# Truncation bound for the re-emission iteration in low-pressure SiH₄ deposition

## Problem

Silicon is deposited from SiH₄ at a gas temperature of 900 K and a pressure of 10 Pa. The feature is a model cavity: a spherical void of radius $R$ = 100 nm that opens to the gas through a circular mouth of radius $a$ = 20 nm in a flat, infinitely thin mask. The molecular mass is 32.12 amu. Each impact on the wall leads to deposition with an assumed sticking probability $s$ = 0.001. A molecule that does not stick leaves at once, with a cosine distribution of directions.

The gas above the mask is Maxwellian, molecules cross the cavity without collisions, and those that leave through the mouth do not return. The surface is held fixed while the flux is computed.

A flux solver adds the direct flux and the first $n$ re-emissions.

1. Find a bound on the flux error that holds for every feature shape, and the smallest $n$ for which it guarantees an error of at most $\tau$ = 0.01 times the maximum direct flux.
2. Compute the flux in the cavity, and the smallest $n$ that meets the same tolerance there.
3. Find a stopping test that uses the last computed re-emission.

## Result

Let $\Gamma(x)$ be the incident flux, which counts every impact per area and time, and let $\Gamma_0(x)$ be its direct part. Let $\Gamma_n$ contain the direct flux and the first $n$ re-emissions, so that $n=0$ means direct flux alone. If the local sticking probability satisfies $\sigma(x)\ge s$ with $0<s\le 1$, then

$$
0\le \Gamma(x)-\Gamma_n(x)\le \frac{(1-s)^{n+1}}{s}\,\max\Gamma_0 .
$$

Here "max" denotes the supremum over the surface. For the data above:

- The bound guarantees the tolerance from $n$ = 11507 onwards.
- The cavity itself meets it from $n$ = 816 onwards.
- The incident flux in the cavity is 1.41 × 10¹⁹ cm⁻² s⁻¹.

## Solution

### Flux equation

A surface element at $y$ re-emits the flux $(1-\sigma(y))\Gamma(y)$. The cosine law sends the fraction $\cos\theta_y/\pi$ of it into unit solid angle, where $\theta_y$ is measured from the surface normal. An element $dA_x$ at distance $r$ subtends the solid angle $\cos\theta_x\,dA_x/r^2$. Adding all visible sources gives

$$
\Gamma(x)=\Gamma_0(x)+\int K(x,y)\,(1-\sigma(y))\,\Gamma(y)\,dA_y,
\qquad
K(x,y)=\frac{\cos\theta_x\cos\theta_y}{\pi r^2},
$$

with $K=0$ for pairs that do not see each other. $K$ has the unit of an inverse area, so the integral has the unit of a flux. Write the equation as $\Gamma=\Gamma_0+\mathcal K\Gamma$.

### Contraction

Seen from $x$, the element $dA_y$ fills the solid angle $d\omega=\cos\theta_y\,dA_y/r^2$. Hence

$$
\int K(x,y)\,dA_y=\frac1\pi\int_{\text{directions that hit the wall}}\cos\theta_x\,d\omega
\le\frac1\pi\int_0^{2\pi}\!\!\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta\,d\varphi=1 .
$$

For any bounded, non-negative function $g$ on the surface it follows that

$$
0\le(\mathcal K g)(x)\le(1-s)\max g\int K(x,y)\,dA_y\le(1-s)\max g .
$$

Since $1-s<1$, $\mathcal K$ is a contraction in the maximum norm. For bounded $\Gamma_0$ the flux equation therefore has one bounded solution, the series

$$
\Gamma=\sum_{k=0}^{\infty}\mathcal K^k\Gamma_0 ,
$$

whose term $k$ is the flux of molecules that have been re-emitted $k$ times.

### Truncation error

The terms left out are non-negative, and each application of $\mathcal K$ lowers the maximum at least by the factor $1-s$:

$$
0\le\Gamma-\Gamma_n=\sum_{k=n+1}^{\infty}\mathcal K^k\Gamma_0
\le\max\Gamma_0\sum_{k=n+1}^{\infty}(1-s)^k
=\frac{(1-s)^{n+1}}{s}\max\Gamma_0 .
$$

This proves the result. Taking $\mathcal K^{n+1}$ out of the sum gives $\Gamma-\Gamma_n=\mathcal K^{n+1}\Gamma$, and so a second bound, relative to the total flux:

$$
\max(\Gamma-\Gamma_n)\le(1-s)^{n+1}\max\Gamma .
$$

### Part 1: number of re-emissions for any shape

For $0<s<1$ the condition $(1-s)^{n+1}/s\le\tau$ becomes, after taking logarithms and dividing by the negative number $\ln(1-s)$,

$$
n+1\ge\frac{\ln(s\tau)}{\ln(1-s)} .
$$

The right-hand side is 11507.17. The smallest integer that satisfies the condition is $n$ = 11507.

If the tolerance refers to the maximum total flux instead, the second bound requires $n+1\ge\ln\tau/\ln(1-s)$, which gives $n$ = 4602. The two counts differ because the factor $1/s$ is absent from the second bound.

### Part 2: the cavity

**Flux from the gas.** With number density $p/(k_BT)$, the one-sided flux of a Maxwellian gas onto an unobstructed plane is

$$
J=\frac{p}{k_BT}\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}\,dv
=\frac{p}{\sqrt{2\pi m k_BT}} .
$$

The data give $J$ = 1.55 × 10¹⁹ cm⁻² s⁻¹.

**Kernel.** The chord between two points of a sphere makes the same angle with both inward normals, and $\cos\theta=r/(2R)$. Therefore

$$
K=\frac{1}{\pi r^2}\left(\frac{r}{2R}\right)^2=\frac{1}{4\pi R^2},
$$

the same for all pairs. Every pair of wall points is mutually visible, because the chord stays inside the sphere and on the cavity side of the mouth plane.

**Self-view fraction.** The wall is a spherical cap of height $h=R+\sqrt{R^2-a^2}$ and area $A=2\pi Rh$. The fraction of diffusely re-emitted molecules that hit the wall again is

$$
f=\int K\,dA=\frac{h}{2R}=\frac12\left(1+\sqrt{1-\frac{a^2}{R^2}}\right),
$$

which equals 0.98990.

**Direct flux.** The gas delivers the flux $J\cos\theta_x/\pi$ per unit solid angle from each direction that passes through the mouth. These directions are the ones that do not meet the wall, so their cosine-weighted share is $1-f$ and

$$
\Gamma_0=(1-f)J
$$

at every wall point. Its value is 1.57 × 10¹⁷ cm⁻² s⁻¹.

**Total flux.** For uniform sticking, $\mathcal K$ multiplies a uniform flux by $q=(1-s)f$, here 0.98891. The series is geometric:

$$
\Gamma=\frac{\Gamma_0}{1-q},\qquad
\Gamma-\Gamma_n=\frac{q^{n+1}}{1-q}\,\Gamma_0=q^{n+1}\,\Gamma .
$$

The incident flux is 1.41 × 10¹⁹ cm⁻² s⁻¹, and the deposited flux $s\Gamma$ is 1.41 × 10¹⁶ cm⁻² s⁻¹.

**Number of re-emissions.** The condition $q^{n+1}/(1-q)\le\tau$ gives

$$
n+1\ge\frac{\ln[\tau(1-q)]}{\ln q},
$$

with the right-hand side 816.46, so $n$ = 816. The cavity needs fewer terms than the general bound because each re-emission also loses the fraction $1-f$ through the mouth.

The smallest $n$ that meets the tolerance is plotted against the sticking probability $s$, from the general bound and for the cavity, with $\tau$ = 0.01, $R$ = 100 nm and $a$ = 20 nm held fixed. Towards small $s$ the count from the general bound keeps rising, while that of the cavity levels off because the loss through the mouth remains. Towards large $s$ the two curves approach each other.

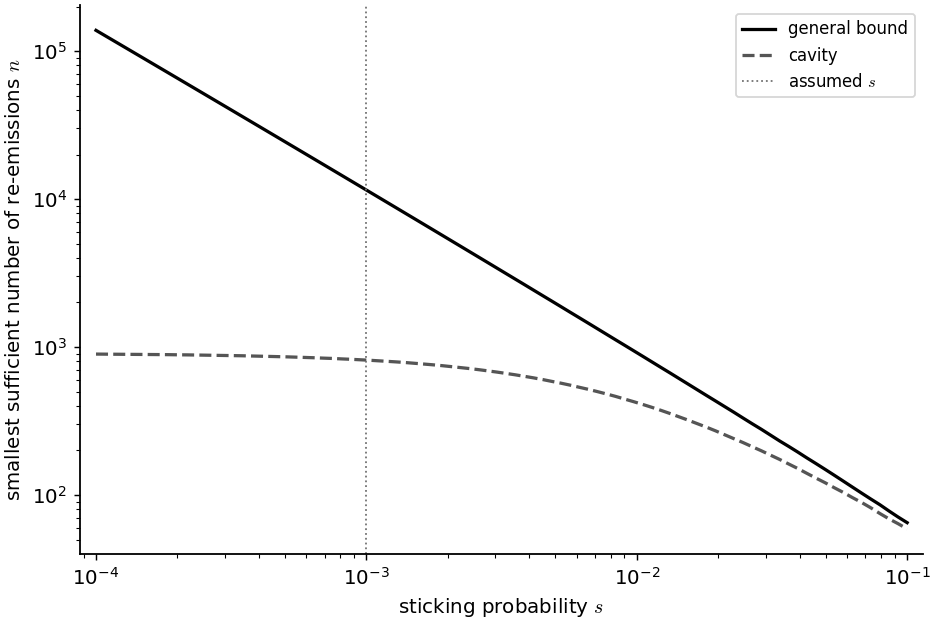

| $n$ | General bound, divided by $\Gamma_0$ | Cavity error, divided by $\Gamma_0$ | Cavity error, divided by $\Gamma$ |
|---|---|---|---|
| 10 | 989 | 79.7 | 0.885 |
| 100 | 904 | 29.2 | 0.324 |
| 1000 | 367 | 0.00128 | 1.42 × 10⁻⁵ |

After 10 re-emissions the solver still misses 88.5 % of the incident flux.

**Particle balance.** Molecules enter through the mouth at the rate $J\pi a^2$, which is 1.95 × 10⁸ s⁻¹. They are deposited at the rate $s\Gamma A$, which is 1.76 × 10⁷ s⁻¹, and escape after a re-emission at the rate $(1-s)(1-f)\Gamma A$, which is 1.77 × 10⁸ s⁻¹. The last two rates add up to the first.

**Sharpness.** As $a/R\to0$, $f\to1$ and $q\to1-s$. The cavity error divided by $\Gamma_0$ then tends to $(1-s)^{n+1}/s$. No smaller factor that depends on $s$ and $n$ alone can therefore hold for every feature.

### Part 3: stopping test

Let $D_n=\mathcal K^n\Gamma_0$ be the last term added. The error is the sum of its further re-emissions:

$$
\Gamma-\Gamma_n=\sum_{k=1}^{\infty}\mathcal K^kD_n\le\frac{1-s}{s}\max D_n .
$$

The prefactor is 999 for the assumed sticking probability. If the maximum of the last term equals $\tau\max\Gamma_0$, the error is thus at most this multiple of the tolerance. The test that guarantees the tolerance is

$$
\max D_n\le\frac{s}{1-s}\,\tau\max\Gamma_0 .
$$

In the cavity the ratio of the error to the last term is $q/(1-q)$, or 89.2.

### Condition on a discretised surface

On a surface divided into facets, the kernel becomes a matrix $F_{ij}\ge0$, and $\Gamma_i=\Gamma_{0,i}+\sum_jF_{ij}(1-\sigma_j)\Gamma_j$. If every row sum of $F$ is at most 1, the proof applies line by line, and the bound holds for the solution of the discrete equations.

Suppose instead that numerical errors let row sums reach $1+\delta$ with $\delta>0$. The contraction factor is then $(1-s)(1+\delta)$, and the proof requires

$$
(1-s)(1+\delta)<1\quad\Longleftrightarrow\quad\delta<\frac{s}{1-s} .
$$

For the assumed sticking probability the limit is 0.100 %. If all row sums equal $1+\delta$, the sticking is uniform and $\delta$ reaches this limit, a uniform positive direct flux produces terms that do not decrease, and the iteration diverges. Dividing each row whose sum exceeds 1 by that sum restores the premise of the bound.